Dear colleague,

A stretched liquid slab yields the surface tension $\gamma$ from its change in free energy, provided that both faces are counted. I take methane as square-well spheres: $u=\infty$ for $r<\sigma$, $u=-\varepsilon$ for $\sigma<r<\lambda\sigma$, and $u=0$ beyond. The assumed parameters are $\sigma=$ 0.37 nm, $\lambda=$ 1.5 and $\varepsilon/k=$ 160 K; the temperature is $T=$ 120 K.

The model slab has cross-section $S$, thickness $w>2\lambda\sigma$, sharp faces, vacuum outside and an assumed number density $\rho=$ 10 nm$^{-3}$. It is laterally periodic. With $e(r)=\exp[-u(r)/kT]$, its pair density is taken as $\rho^2e(r)$ inside the slab, which corresponds to the excess free energy
\begin{equation}
F_{\rm ex}=-\frac{kT}{2}\iint\rho(\mathbf r_1)\rho(\mathbf r_2)\,[e(r_{12})-1]\,d\mathbf r_1d\mathbf r_2 .
\end{equation}
A trial deformation at fixed $N,V,T$ multiplies lateral lengths by $(1+\delta)^{1/2}$ and normal lengths by $(1+\delta)^{-1}$.

\paragraph{Wrong attempt: its answer is false.}
To first order, as derived below, the deformation costs
\begin{equation}
\Delta F=\frac{\pi}{4}kT\rho^2\sigma^4S\delta\,[(b-1)\lambda^4-b],\qquad b=e^{\varepsilon/kT}.
\label{cost}
\end{equation}
The cross-section grows by $S\delta$, so the attempt sets
\begin{equation}
\Delta A=S\delta,\qquad
\gamma_{\rm wrong}=\frac{\Delta F}{S\delta}.
\label{slip}
\end{equation}
This gives 0.0252 J m$^{-2}$.

\paragraph{The symptom.}
Cleave the slab midway, parallel to its faces, and separate the halves reversibly at fixed $T$ and $\rho$, keeping the new faces sharp. The finite work removes the interactions across the cut:
\begin{equation}
\frac{W_{\rm c}}{S}=kT\rho^2\int_0^\infty z\,dz\int_z^\infty2\pi r[e(r)-1]dr
=\pi kT\rho^2\int_0^\infty r^3[e(r)-1]dr .
\end{equation}
Its value is 0.0252 J m$^{-2}$. The cut creates two faces, so the attempt predicts $2\gamma_{\rm wrong}=$ 0.0505 J m$^{-2}$, twice the work.

\paragraph{The faulty line.}
It is the first equality in (\ref{slip}). The deformation stretches both faces of the slab, so $\Delta A=2S\delta$.

\paragraph{The mended derivation.}
The deformation preserves volume elements, so the configuration integral $Z$ changes through the pair distances alone. For a pair with normal separation $z$,
\begin{equation}
\Delta r=\delta\,\frac{r^2-3z^2}{2r}+O(\delta^2).
\end{equation}
Write the pair density as $e(r_{12})Y(\mathbf r_1,\mathbf r_2)$, with $Y$ continuous across the steps of $u$. Then
\begin{equation}
\gamma=-\lim_{\delta\to0}\frac{kT}{2S\delta}\ln\frac{Z(\delta)}{Z(0)}
=-\frac{kT}{8S}\iint Y\,e'(r)\frac{r^2-3z^2}{r}\,d\mathbf r_1d\mathbf r_2 .
\label{virial}
\end{equation}
For a smooth potential $-kTe'=u'e$, and (\ref{virial}) is the Kirkwood--Buff virial expression for two planar interfaces.

For the square well, $e'$ consists of a delta function of weight $b$ at $\sigma$ and one of weight $1-b$ at $\lambda\sigma$. In the model slab $Y=\rho^2$, and pairs with normal separation $z$ have the weight $S(w-|z|)$. With $z=rc$ the angular integral is
\begin{equation}
\int_{-1}^{1}(w-r|c|)(1-3c^2)\,dc=\frac r2 .
\end{equation}
The term in $w$ vanishes, so the bulk contributes nothing. Inserting both steps gives (\ref{cost}) and
\begin{equation}
\gamma=\frac{\Delta F}{2S\delta}=\frac{\pi}{8}kT\rho^2\sigma^4[(b-1)\lambda^4-b].
\end{equation}
This is 0.0126 J m$^{-2}$, and $2\gamma$ equals the cleaving work per cross-section.

The work per cross-section needed to separate the two halves of the slab is plotted against the gap $g$ between them, at $T=$ 120 K and $\rho=$ 10 nm$^{-3}$, with $\sigma=$ 0.37 nm, $\lambda=$ 1.5 and $\varepsilon/k=$ 160 K. It rises until the gap reaches the range of the well, $\lambda\sigma=$ 0.555 nm, and then stays constant. The plateau lies at $2\gamma$, at half the height of $2\gamma_{\rm wrong}$.

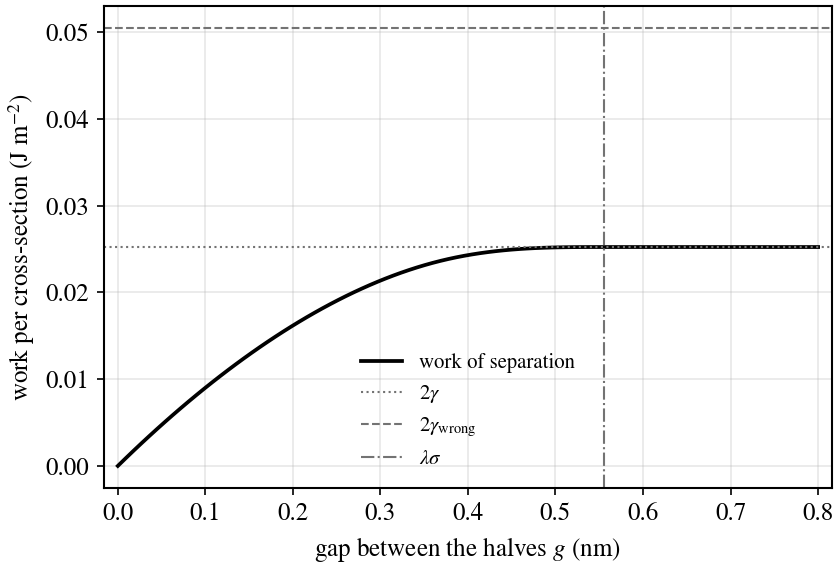

\paragraph{What to average in a simulation.}
Let $W_\pm=\langle\exp(-\Delta U_\pm/kT)\rangle$ for trials $\pm\delta$ with $\delta>0$, and let $P_\pm$ be the fraction of trials without core overlap. For a smooth potential, expanding the logarithm gives $\gamma=\lim\langle\Delta U_+\rangle/\Delta A$. The central difference $-kT\ln(W_+/W_-)/(2\Delta A)$ has the same limit, and its even powers of $\delta$ cancel in the free-energy difference.

The hard core changes this. A possible overlap makes $\langle\Delta U\rangle$ infinite. Moreover, trials start from allowed configurations, so they record pairs entering the core but none leaving it. To first order,
\begin{equation}
P_\pm=1-L_\pm\delta,\qquad W_\pm=1-L_\pm\delta\pm B\delta,
\end{equation}
where $L_\pm$ counts core entries and $B$ is the well-edge term. The latter is odd in $\delta$: pairs leaving the well contribute $b(1/b-1)=1-b$, and pairs entering it contribute $b-1$. Pairs leaving the core under $+\delta$ are those entering it under $-\delta$, so $d\ln Z/d\delta=L_--L_++B$. Hence
\begin{equation}
\gamma=-\lim_{\delta\to0}\frac{kT}{2\Delta A}\ln\frac{W_+P_+}{W_-P_-},\qquad \Delta A=2S\delta .
\end{equation}
The 2 before $\Delta A$ comes from the two trial directions; the 2 inside $\Delta A$ comes from the two faces.

\paragraph{The size of the error.}
The slip doubles the tension. In this methane model it adds 0.0126 J m$^{-2}$ to the correct 0.0126 J m$^{-2}$.